# Cluster size from the edge roughness of a tin-oxo resist film

## The data

**Student:** I am asked for the size of the tin-oxo clusters in a resist film, yet none of the data resolves a cluster. How can averages over a developed edge contain that size?

**Lecturer:** The variance of an average of independent contributions falls with their number, so a variance can count them. Take the data first; they are made for the exercise and rounded as readings would be. The film has height $h$ = 20 nm, with a standard error of 0.5 nm. The coordinate $x$ runs across a straight edge, from the side where the resist stays to the side where the developer removes it, and is measured from a reference mark.

The first set gives the fraction $f$ of the clusters centred at $x$ that remain after development. Each value has an independent Gaussian error of standard deviation $\delta f$ = 0.01, and the positions are taken as free of error and blur.

| $x$ (nm) | $f$ |
|---|---|
| −3 | 0.90 |
| −1 | 0.68 |
| 1 | 0.38 |
| 3 | 0.13 |

For the second set the edge is cut into windows of length $L$, and its position is averaged over that length and over the film height. Each window is read twice, with results $Y_1$ and $Y_2$. For each $L$ there are $M$ = 400 windows. The table lists the sample variance $V_+$ of the half sum $(Y_1+Y_2)/2$ and the sample variance $V_-$ of the half difference $(Y_1-Y_2)/2$.

| $L$ (nm) | $V_+$ (nm²) | $V_-$ (nm²) |
|---|---|---|
| 10 | 0.0134 | 0.00482 |
| 20 | 0.00585 | 0.00263 |
| 40 | 0.00321 | 0.00119 |
| 80 | 0.00164 | 0.000655 |

No two windows overlap, and the errors of the height, the first set and the second set are independent. Every ± will denote one standard error, propagated to first order.

## The model

**Student:** Those numbers say nothing about clusters until you say how clusters make an edge.

**Lecturer:** Divide the film into rows that run along $x$, each with a square cross-section of side $a$. A row is a chain of clusters with spacing $a$, so $a^3$ is the volume per cluster, and this $a$ is what I mean by size. The centres lie at $x_0+(j+u)a$, with $j$ an integer. The offset $u$ is uniform between 0 and 1 and is drawn independently for each row. Each cluster is retained, independently of all others, with probability

$$p(x)=\frac{1}{1+\exp[(x-x_0)/w]}. \tag{1}$$

This function is the same at every height and all along the edge. The unknowns are the size $a$, the transition width $w$ and the midpoint $x_0$. Because the offsets are uniform, there are centres at every $x$, and $f$ estimates $p(x)$.

**Student:** Then a row has holes on one side and stray clusters on the other. It has no single edge.

**Lecturer:** We define its edge by the count. Imagine the retained clusters pushed together toward the retained side, and call the end of the packed chain $X$. Put the origin at $x_0$ until we come to the fit, and let $n_j$ be 1 for a retained cluster and 0 for a removed one. Then

$$X=\left(u-\tfrac12\right)a+a\sum_{j\ge0}n_j-a\sum_{j<0}(1-n_j). \tag{2}$$

The first term is the boundary between sites $-1$ and $0$. Each stray cluster beyond it advances the edge by $a$, and each hole behind it pulls the edge back by $a$. Both sums are finite with probability one, because $p$ and $1-p$ decay exponentially on their respective sides. It is a premise that the readings measure the window average of this $X$.

At fixed $u$ the $n_j$ are independent, with variances $p_j(1-p_j)$, where $p_j=p((j+u)a)$. Their variances therefore add:

$$\operatorname{Var}(X\,|\,u)=a^2\sum_j p_j(1-p_j).$$

Averaging over $u$ sweeps each site through an interval of length $a$, and these intervals cover the axis once. Equation (1) gives $p(1-p)=-w\,dp/dx$, so

$$\int_0^1\operatorname{Var}(X\,|\,u)\,du=a\int_{-\infty}^{\infty}p(1-p)\,dx=aw. \tag{3}$$

By the law of total variance, the variance $s^2$ of a row's edge is this amount plus the variance of the conditional mean of $X$ as $u$ varies. Hence $s^2\ge aw$. I will show that the extra part vanishes for $w\gg a$, leaving $s^2=aw$.

Take each window to hold whole rows, $N=hL/a^2$ of them, and treat $N$ as continuous when solving for $a$. The rows are independent, so their mean position $Y$ has the variance

$$\sigma^2=\frac{s^2}{N}=\frac{a^3w}{hL}. \tag{4}$$

This is the intrinsic edge roughness of the model, expressed as a variance.

## How wide must the transition be?

**Student:** I can't check $w\gg a$ before I know either length, and you haven't said how much larger is enough. For error bars on a variance I also need the distribution of $X$.

**Lecturer:** One argument settles both points. Fix $u$. Every pattern with edge $X$ arises from the packed pattern with that edge by moving finitely many clusters forward, keeping their order. The odds of retention are $p/(1-p)=e^{-x/w}$, so moving a cluster forward by a distance $d$ multiplies the probability of the pattern by $e^{-d/w}$. Packed patterns are translates of one another, so the set of possible rearrangements is the same for every $X$. The probability $P(X)$ is therefore that of the packed pattern times a factor independent of $X$.

The packed pattern with edge $X+a$ has one more cluster, centred at $X+a/2$. It follows that

$$\frac{P(X+a)}{P(X)}=\exp\left(-\frac{X+a/2}{w}\right),\qquad P(X)=\frac1Z\exp\left(-\frac{X^2}{2aw}\right).$$

The normalisation $Z$ is the sum of this Gaussian over the allowed positions, which are spaced by $a$. The Poisson summation formula turns it into

$$Z=\sqrt{\frac{2\pi w}{a}}\,[1+\theta(X)],\qquad \theta(X)=2\sum_{m=1}^{\infty}e^{-2\pi^2m^2w/a}\cos\frac{2\pi mX}{a},$$

where any allowed $X$ gives the same value. As $u$ runs from 0 to 1, each allowed position moves uniformly through a length $a$. The probability density of $X$ over all rows is thus $P/a$:

$$\rho(X)=\frac{\exp[-X^2/(2aw)]}{\sqrt{2\pi aw}\;[1+\theta(X)]}. \tag{5}$$

This density is even, so the mean edge lies at the midpoint of the profile. Replacing each cosine by 1 bounds $|\theta|$ by

$$\eta=2\sum_{m=1}^{\infty}e^{-2\pi^2m^2w/a}.$$

For $\eta<1$, the density is at most $1/(1-\eta)$ times a Gaussian of variance $aw$. Together with the lower bound from (3), this gives

$$aw\le s^2\le\frac{aw}{1-\eta}. \tag{6}$$

The bound $\eta$ falls monotonically to zero as $w/a$ grows. It is 1.0 × 10⁻⁴ at $w=a/2$ and 5.4 × 10⁻⁹ at $w=a$. The condition behind (4) is therefore $\eta\ll1$, and under the same condition the row edges and their window averages are Gaussian.

**Student:** That works against you. Any two pairs $(a,w)$ with the same $a^3w$ and small $\eta$ give the same Gaussian for $Y$. No number of windows could separate them, and higher moments would not help.

**Lecturer:** Correct: the second set determines the product $a^3w$. The first set determines $w$, because (1) does not contain $a$. We need both.

## The width from the profile

**Lecturer:** Measure $x$ from the reference mark again, and transform each fraction to

$$z=\ln\frac{1-f}{f}.$$

Equation (1) predicts the straight line $z=(x-x_0)/w$. Since $dz/df=-1/[f(1-f)]$, the error of a transformed point is $\delta z=\delta f/[f(1-f)]$.

| $x$ (nm) | $z$ | $\delta z$ |
|---|---|---|
| −3 | -2.197 | 0.111 |
| −1 | -0.754 | 0.046 |
| 1 | 0.490 | 0.042 |
| 3 | 1.901 | 0.088 |

**Student:** The outer points have the longest lever arm, but the transformation has given them the largest errors. I can't treat the four alike.

**Lecturer:** Give them weights $g_i=1/\delta z_i^2$, and let $\bar x$ and $\bar z$ be the weighted means. Minimising the weighted sum of squared residuals, $\chi^2$, gives a line through $(\bar x,\bar z)$ with slope

$$b=\frac1Q\sum_i g_i(x_i-\bar x)z_i,\qquad Q=\sum_i g_i(x_i-\bar x)^2. \tag{7}$$

With the weights held fixed, the slope is linear in the independent $z_i$. Its variance is $\sum_i g_i^2(x_i-\bar x)^2\,\delta z_i^2/Q^2=1/Q$. The mean $\bar z$ has variance $1/\sum_i g_i$, and it is uncorrelated with $b$ because $\sum_i g_i(x_i-\bar x)=0$. From $w=1/b$ and $x_0=\bar x-w\bar z$ we obtain

$$\delta w=\frac{w^2}{\sqrt Q},\qquad \delta x_0^2=\frac{w^2}{\sum_i g_i}+\bar z^2\,\delta w^2.$$

The data give $w$ = 1.513 ± 0.043 nm and $x_0$ = 0.204 ± 0.043 nm.

For Gaussian errors and $k$ degrees of freedom, $\chi^2$ has mean $k$ and standard deviation $\sqrt{2k}$. Here $\chi^2$ = 2.4 with $k=2$, within one standard deviation of its mean, so the profile is consistent with the logistic form.

## The roughness from two readings

**Student:** Then I can finish. The sample variances of $Y_1$ and $Y_2$ average to $V_++V_-$. Multiplying that by $L$ gives 0.182, 0.170, 0.176 and 0.184 nm³, which agree to within a tenth. That is the $1/L$ law of (4), and their mean gives $a$ = 1.33 nm. Why read every window twice?

**Lecturer:** Because you have counted the reading error as roughness. If the readings were free of error, $V_-$ would be zero. Write $Y_1=Y+e_1$ and $Y_2=Y+e_2$. Take the errors to be Gaussian, with zero mean and equal variance $\nu$, and independent of each other and of $Y$; the value of $\nu$ may depend on $L$. The half sum is $Y+(e_1+e_2)/2$ and the half difference is $(e_1-e_2)/2$. The expected sample variances are

$$\langle V_+\rangle=\sigma^2+\frac{\nu}{2},\qquad \langle V_-\rangle=\frac{\nu}{2}.$$

Your sum estimates $\sigma^2+\nu$, whereas the difference estimates $\sigma^2$. Each window length thus supplies an estimate

$$C_i=L_i\,(V_{+,i}-V_{-,i})\quad\text{of the constant}\quad C=\frac{a^3w}{h}. \tag{8}$$

**Student:** But wouldn't reading errors have spoiled the $1/L$ law?

**Lecturer:** An error that is independent from one short piece of edge to the next also averages down as $1/L$, so that law cannot distinguish it from cluster statistics. The products $LV_-$ in the next table each lie within one standard error of their mean, which is consistent with such an error.

Now we need the errors of the variances. For $M$ independent Gaussian values, $(M-1)V/\langle V\rangle$ follows a chi-squared distribution with $M-1$ degrees of freedom. A sample variance therefore has the relative standard error $\sqrt{2/(M-1)}$, here 7.1%. The covariance of the half sum and the half difference is $(\nu-\nu)/4=0$. Being jointly Gaussian, they are independent, and so are $V_+$ and $V_-$. With the measured variances in place of their expectations,

$$\delta C_i=L_i\sqrt{\frac{2}{M-1}\left(V_{+,i}^2+V_{-,i}^2\right)}. \tag{9}$$

| $L$ (nm) | $LV_-$ (nm³) | $C_i$ (nm³) | $\delta C_i$ (nm³) |
|---|---|---|---|
| 10 | 0.0482 | 0.0858 | 0.0101 |
| 20 | 0.0526 | 0.0644 | 0.0091 |
| 40 | 0.0476 | 0.0808 | 0.0097 |
| 80 | 0.0524 | 0.0788 | 0.0100 |

The subtraction removes the bias from the reading error, but that error still enlarges $\delta C_i$ through both terms of (9). The plain mean of the four independent estimates has the error $\delta C=\tfrac14\left(\sum_i\delta C_i^2\right)^{1/2}$, which gives $C$ = 0.0775 ± 0.0049 nm³. The scatter about this mean has $\chi^2$ = 2.9 with $k=3$, again within one standard deviation of its expectation.

The variance of the edge position is plotted against $L$ on logarithmic axes for the film of height 20 nm, both as your sum $V_++V_-$ and as the difference $V_+-V_-$, each with the $1/L$ line set by its mean product with $L$. Both sets follow that law, so the slope gives no warning of the reading error. Yet that error puts your line a factor of 2.3 above the intrinsic roughness $\sigma^2=C/L$.

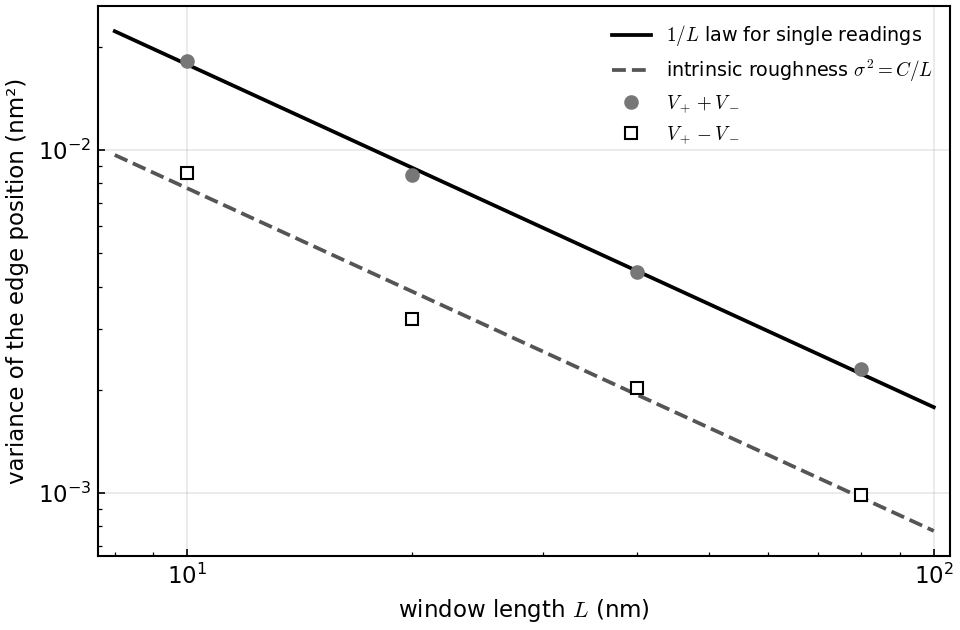

**Student:** Two readings can't remove something they share. Suppose the whole edge is displaced at random from one window to the next.

**Lecturer:** If that displacement is independent of the clusters and has a variance $B$ that does not depend on $L$, the expected $C_i$ becomes $C+BL_i$. We can test for it by fitting a slope as in (7), with $L_i$ in place of $x_i$, $C_i$ in place of $z_i$ and weights $1/\delta C_i^2$. The result is $B$ = 3.9 × 10⁻⁵ nm² with a standard error of 1.8 × 10⁻⁴ nm². It lies within one standard error of zero, and I keep $B=0$ as a premise.

A shared contribution that falls as $1/L$ would pass this test and would add to $C$. Its absence is a further premise; if it were present, our value of $a$ would be too large.

## The cluster size and its error

**Lecturer:** Solving (8) for the size gives

$$a=\left(\frac{Ch}{w}\right)^{1/3}. \tag{10}$$

Small changes of the inputs produce $d\ln a=\tfrac13(d\ln C+d\ln h-d\ln w)$. Write $\varepsilon_C=\delta C/C$, and likewise for the other quantities. The three inputs have independent errors, so

$$\varepsilon_a=\tfrac13\sqrt{\varepsilon_C^2+\varepsilon_h^2+\varepsilon_w^2}. \tag{11}$$

The inputs are $\varepsilon_C$ = 6.3%, $\varepsilon_h$ = 2.5% and $\varepsilon_w$ = 2.8%. They give $\varepsilon_a$ = 2.4% and

$a$ = **1.008 ± 0.025 nm.**

Your estimate from single readings lies 13 of these standard errors higher.

The roughness measurement supplies 73% of the variance of $a$, the largest share. By (9), its error falls as $1/\sqrt{M-1}$. Even with infinitely many windows, the errors of height and width would leave $\varepsilon_a$ = 1.3%.

**Student:** Your $w/a$ comes out as 1.50, hardly a large number. And if you now use it to show that $\eta$ is small, you argue in a circle, since you assumed small $\eta$ to get $a$.

**Lecturer:** The lower bound $s^2\ge aw$ did not assume it. For any ratio of the two lengths, the measured constant is $C=L\sigma^2=a^2s^2/h\ge a^3w/h$. Equation (10) is therefore an upper bound on $a$ whatever $\eta$ may be. At the fitted $C$ and $w$, the ratio $w/a$ is at least 1.50, so $\eta$ is at most 2.7 × 10⁻¹³. The upper bound in (6) then limits the relative correction to $s^2$ to that order, which is negligible beside the error of $C$.

## What the parameters predict

**Student:** For the shortest window, (4) now gives $\sigma$ = 0.088 nm, less than a tenth of a cluster. How can an edge be defined more finely than the pieces it is made of?

**Lecturer:** A single row is not: its standard deviation is $s=\sqrt{aw}$ = 1.23 nm, more than one cluster. That window averages about 200 rows, however, and one cluster shifts their mean by $a/N$. The quantity $\sigma$ describes this average, so a quoted value needs its $h$ and $L$.

**Student:** Then let me predict a thinner film with the same $a$ and $w$, of height $h'$ = 10 nm, in windows of $L'$ = 10 nm. Since $\sigma'$ is proportional to $a^{3/2}w^{1/2}$, its relative error should be $\tfrac12\sqrt{9\varepsilon_a^2+\varepsilon_w^2}$, or 3.9%.

**Lecturer:** That treats the errors of $a$ and $w$ as independent, but we computed $a$ from $w$. The logarithmic derivative of (10) gives

$$\operatorname{Cov}(\ln a,\ln w)=-\tfrac13\varepsilon_w^2,$$

and the correlation coefficient is $-\varepsilon_w/(3\varepsilon_a)$ = −0.39. Including the covariance and using (11),

$$\varepsilon_{\sigma'}^2=\tfrac14\left(9\varepsilon_a^2+\varepsilon_w^2-2\varepsilon_w^2\right)=\tfrac14\left(\varepsilon_C^2+\varepsilon_h^2\right).$$

The error of $w$ cancels, as it must, because $\sigma'^2=Ch/(h'L')$ can be written without $w$. The prediction is $\sigma'$ = 0.124 ± 0.004 nm, a relative error of 3.4%. A wrong width would distort the inferred cluster size and leave this prediction unchanged.

**Student:** One objection remains. Suppose the clusters are really half as wide, and are linked into cubes of eight that stay or go together.

**Lecturer:** If those cubes obey the premises we gave the clusters, and $f$ is counted by cube centres, both data sets have the same distribution as before, and no analysis of them can tell the two films apart. The inferred $a^3$ is the film volume per independent decision to stay or go. Identifying it with the volume per cluster rests on the premise that clusters are retained independently.

With that premise, the logistic profile, the edge defined by the count, and independent reading errors as the sole other source of variance, the data describe clusters of size 1.008 ± 0.025 nm and a transition width of 1.513 ± 0.043 nm. The edge variance of this model film is $\sigma^2=a^3w/(hL)$, with $a^3w$ = 1.55 ± 0.10 nm⁴.